Dear colleague,

Here is a problem in which the reducible and the irreducible three-point vertex both follow in closed form.

\textbf{Problem.} Model a localized level in a semiconductor as a Hubbard atom in equilibrium with a particle reservoir,
\begin{equation}
H=U n_\uparrow n_\downarrow-\mu n,\qquad n=n_\uparrow+n_\downarrow ,
\end{equation}
with an assumed repulsion $U=100$ meV, at $T=300$ K and half filling, $\mu=U/2$. Find the static screened interaction $W$. At the lowest positive fermionic frequency, find both vertices for zero and for the lowest positive frequency transfer, and the self-energy. What error do you make by pairing $W$ with the reducible vertex?

\textbf{Conventions.} I set $\hbar=1$, $\beta=1/k_BT$ and $a=U/2$. The Matsubara frequencies $\nu_j=(2j+1)\pi/\beta$ and $\omega_m=2\pi m/\beta$ are then energies. Numerals denote imaginary times, and barred ones are integrated from $0$ to $\beta$. For either spin, $G(1,2)=-\langle\mathcal T c(1)c^\dagger(2)\rangle$. The interaction $v(1,2)=U\delta(1,2)$ acts between all spins, its equal-spin part vanishing by the Pauli principle. Thus the Hartree potential is $V_H=U\langle n\rangle$, and $\Sigma$ contains exchange. A probe adds $\varphi(\tau)n$ to $H$, so that
\begin{equation}\label{dyson}
G^{-1}(1,2)=[-\partial_{\tau_1}+\mu-\varphi(1)-V_H(1)]\,\delta(1,2)-\Sigma(1,2).
\end{equation}

\textbf{The two vertices.} The reducible vertex is the response to the potential you apply, the irreducible one the response to the total potential $V=\varphi+V_H$:
\begin{equation}
\Gamma_{\rm red}(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta\varphi(3)},\qquad
\Gamma(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta V(3)}.
\end{equation}
Define $\chi=\delta\langle n\rangle/\delta\varphi$, $\epsilon^{-1}=\delta V/\delta\varphi=1+v\chi$ and $W=\epsilon^{-1}v$. For invertible $\epsilon^{-1}$ the chain rule gives
\begin{equation}\label{chain}
\Gamma_{\rm red}=\Gamma\epsilon^{-1}=\Gamma+\Gamma v\chi .
\end{equation}
Varying $GG^{-1}=1$ gives $\delta G/\delta\varphi=G\Gamma_{\rm red}G$. Since $\langle n(1)\rangle=2G(1,1^+)$,
\begin{equation}\label{chi}
\chi(1,2)=2\,G(1,\bar3)\,\Gamma_{\rm red}(\bar3,\bar4;2)\,G(\bar4,1).
\end{equation}
The equation of motion identifies $(V_H+\Sigma)G$ with $-U\langle\mathcal T n(1^+)c(1)c^\dagger(2)\rangle$, which equals $V_H(1)G(1,2)-U\,\delta G(1,2)/\delta\varphi(1^+)$. Multiply by $G^{-1}$ from the right, then use Eq.~(\ref{chain}) and the symmetry of $W$:
\begin{equation}\label{sigma}
\begin{aligned}
\Sigma(1,2)&=-G(1,\bar4)\,v(1^+,\bar3)\,\Gamma_{\rm red}(\bar4,2;\bar3)\\
&=-G(1,\bar4)\,W(1^+,\bar3)\,\Gamma(\bar4,2;\bar3).
\end{aligned}
\end{equation}
Where $\Sigma$ is a differentiable functional of $G$, differentiating Eq.~(\ref{dyson}) yields the vertex equation
\begin{equation}\label{vertex}
\begin{aligned}
\Gamma_{\rm red}(1,2;3)={}&\delta(1,2)\delta(1,3)\\
&+\frac{\delta[V_H(1)\delta(1,2)+\Sigma(1,2)]}{\delta G(\bar4,\bar5)}\,
G(\bar4,\bar6)\,\Gamma_{\rm red}(\bar6,\bar7;3)\,G(\bar7,\bar5),
\end{aligned}
\end{equation}
with both spins varied together. Differentiating with respect to $V$ instead gives the same equation for $\Gamma$, without $V_H$ in the kernel.

\textbf{The atom.} The four states have energies $0,-\mu,-\mu,U-2\mu$. At half filling, the probability that the level is empty or doubly occupied is $f=1/(1+e^{\beta a})$. Because $n$ commutes with $H$,
\begin{equation}
\chi(\omega)=-\beta\langle(n-1)^2\rangle\,\delta_{\omega0}=-\beta f\,\delta_{\omega0}.
\end{equation}
With $z=i\nu$ and $p=\langle n\rangle/2$, the Green's function at any $\mu$ is
\begin{equation}
G(z)=\frac{1-p}{z+\mu}+\frac{p}{z+\mu-U},
\end{equation}
which becomes $z/(z^2-a^2)$ at half filling.

A probe $\varphi_\omega e^{-i\omega\tau}$ scatters $z$ into $z'=z+i\omega$. For $\omega\ne0$ it has zero mean, leaves the statistical weights unchanged, and multiplies $G(1,2)$ by $\exp(-\int_{\tau_2}^{\tau_1}\varphi\,d\tau)$. To first order $\delta G=\varphi_\omega[G(z)-G(z')]/i\omega$, so
\begin{equation}
\Gamma_{\rm red}=\frac{G^{-1}(z')-G^{-1}(z)}{i\omega}=1+\frac{a^2}{zz'}.
\end{equation}
A static probe shifts $\mu$ by $-\varphi$, so $\Gamma_{\rm red}=-G^{-2}\,\partial G/\partial\mu$. Here the weights change too, with $\partial p/\partial\mu=\beta f/2$, and
\begin{equation}
\frac{\partial G}{\partial\mu}=\frac{\partial G}{\partial z}+\frac{\beta af}{z^2-a^2}.
\end{equation}
The two cases combine into
\begin{equation}\label{result}
\begin{aligned}
\Gamma_{\rm red}(\nu,\omega)&=1-\frac{a^2}{\nu(\nu+\omega)}-\beta af\Big(1+\frac{a^2}{\nu^2}\Big)\delta_{\omega0},\\
\Gamma(\nu,\omega)&=\frac{\Gamma_{\rm red}(\nu,\omega)}{1-\beta Uf\,\delta_{\omega0}}.
\end{aligned}
\end{equation}
The last denominator is positive at every $T>0$, since $e^{\beta a}>2\beta a$.

You can check Eq.~(\ref{sigma}) with the sums $\beta^{-1}\sum_{z'}G(z')e^{z'0^+}=1/2$ and $\beta^{-1}\sum_{z'}G(z')/z'=-(1-2f)/U$. The three terms of $\Gamma_{\rm red}$ give, in order,
\begin{equation}\label{check}
\begin{aligned}
\Sigma(z)&=-\frac U\beta\sum_\omega G(z')\,\Gamma_{\rm red}(\nu,\omega)\,e^{z'0^+}\\
&=-a+(1-2f)\frac{a^2}{z}+2f\frac{a^2}{z}=-a+\frac{a^2}{z}.
\end{aligned}
\end{equation}
This equals $z+\mu-V_H-G^{-1}(z)$, as Eq.~(\ref{dyson}) requires. Likewise Eq.~(\ref{chi}) returns $-\beta f\,\delta_{\omega0}$.

\textbf{Numbers for the model.} The data give $k_BT=25.9$ meV, $a=50$ meV, $\nu_0=81.2$ meV and $f=0.126$. Hence
\begin{equation}
\begin{aligned}
\chi(0)&=-4.89\ \mathrm{eV}^{-1},\\
\epsilon^{-1}(0)&=1+U\chi(0)=0.511,\\
W(0)&=U\epsilon^{-1}(0)=51.1\ \mathrm{meV}.
\end{aligned}
\end{equation}
With $a^2/\nu_0^2=0.379$ and $\beta af=0.244$, Eq.~(\ref{result}) gives the dimensionless vertices
\begin{equation}
\begin{aligned}
\Gamma_{\rm red}(\nu_0,0)&=0.284,\qquad \Gamma(\nu_0,0)=0.556,\\
\Gamma_{\rm red}(\nu_0,\omega_1)&=\Gamma(\nu_0,\omega_1)=0.874.
\end{aligned}
\end{equation}
The vertices coincide at $\omega_1$ because $\chi(\omega_1)=0$. In Eq.~(\ref{vertex}) at zero transfer, the Hartree potential adds $U\chi(0)=-0.489$ to the bare value $1$, and the self-energy adds the remaining $-0.227$.

The two static vertices change sign together, at $U=136$ meV, when you plot Eq.~(\ref{result}) against the repulsion at $\nu_0$ and $T=300$ K. Their ratio $\Gamma_{\rm red}/\Gamma=\epsilon^{-1}(0)$ stays positive: it dips to 0.44 near $U=66$ meV and returns toward $1$ as the charge fluctuations freeze out. At transfer $\omega_1$ nothing is screened, and one curve gives both vertices.

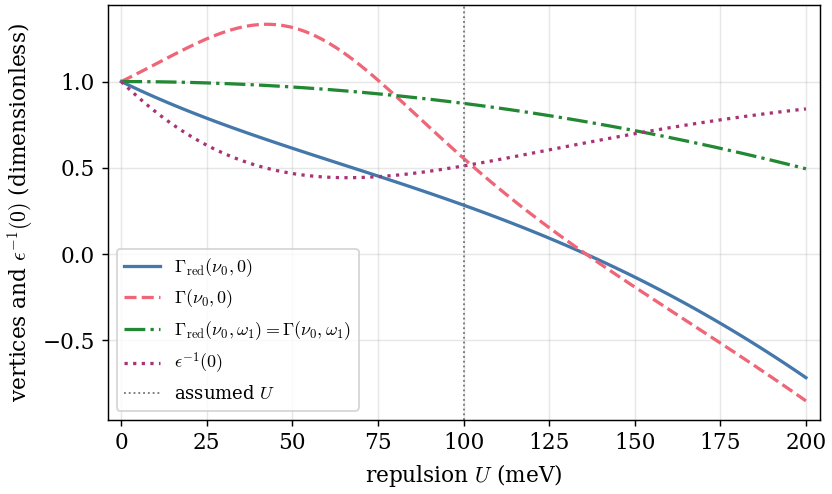

Both forms of Eq.~(\ref{sigma}) contain the same static product, $U\Gamma_{\rm red}=W\Gamma=28.4$ meV, and Eq.~(\ref{check}) gives
\begin{equation}
\Sigma(i\nu_0)=(-50-30.8\,i)\ \mathrm{meV}.
\end{equation}
If you pair $W$ with $\Gamma_{\rm red}$, you apply $\epsilon^{-1}$ twice and alter the $\omega=0$ term of the sum. With $W(0)-U=-\beta U^2f$ and $G(i\nu_0)=-8.93\,i\ \mathrm{eV}^{-1}$, the error is
\begin{equation}
\Delta\Sigma(i\nu_0)=fU^2G(i\nu_0)\,\Gamma_{\rm red}(\nu_0,0)=-3.20\,i\ \mathrm{meV},
\end{equation}
so you would overestimate $|\mathrm{Im}\,\Sigma(i\nu_0)|$ by 10.4 percent.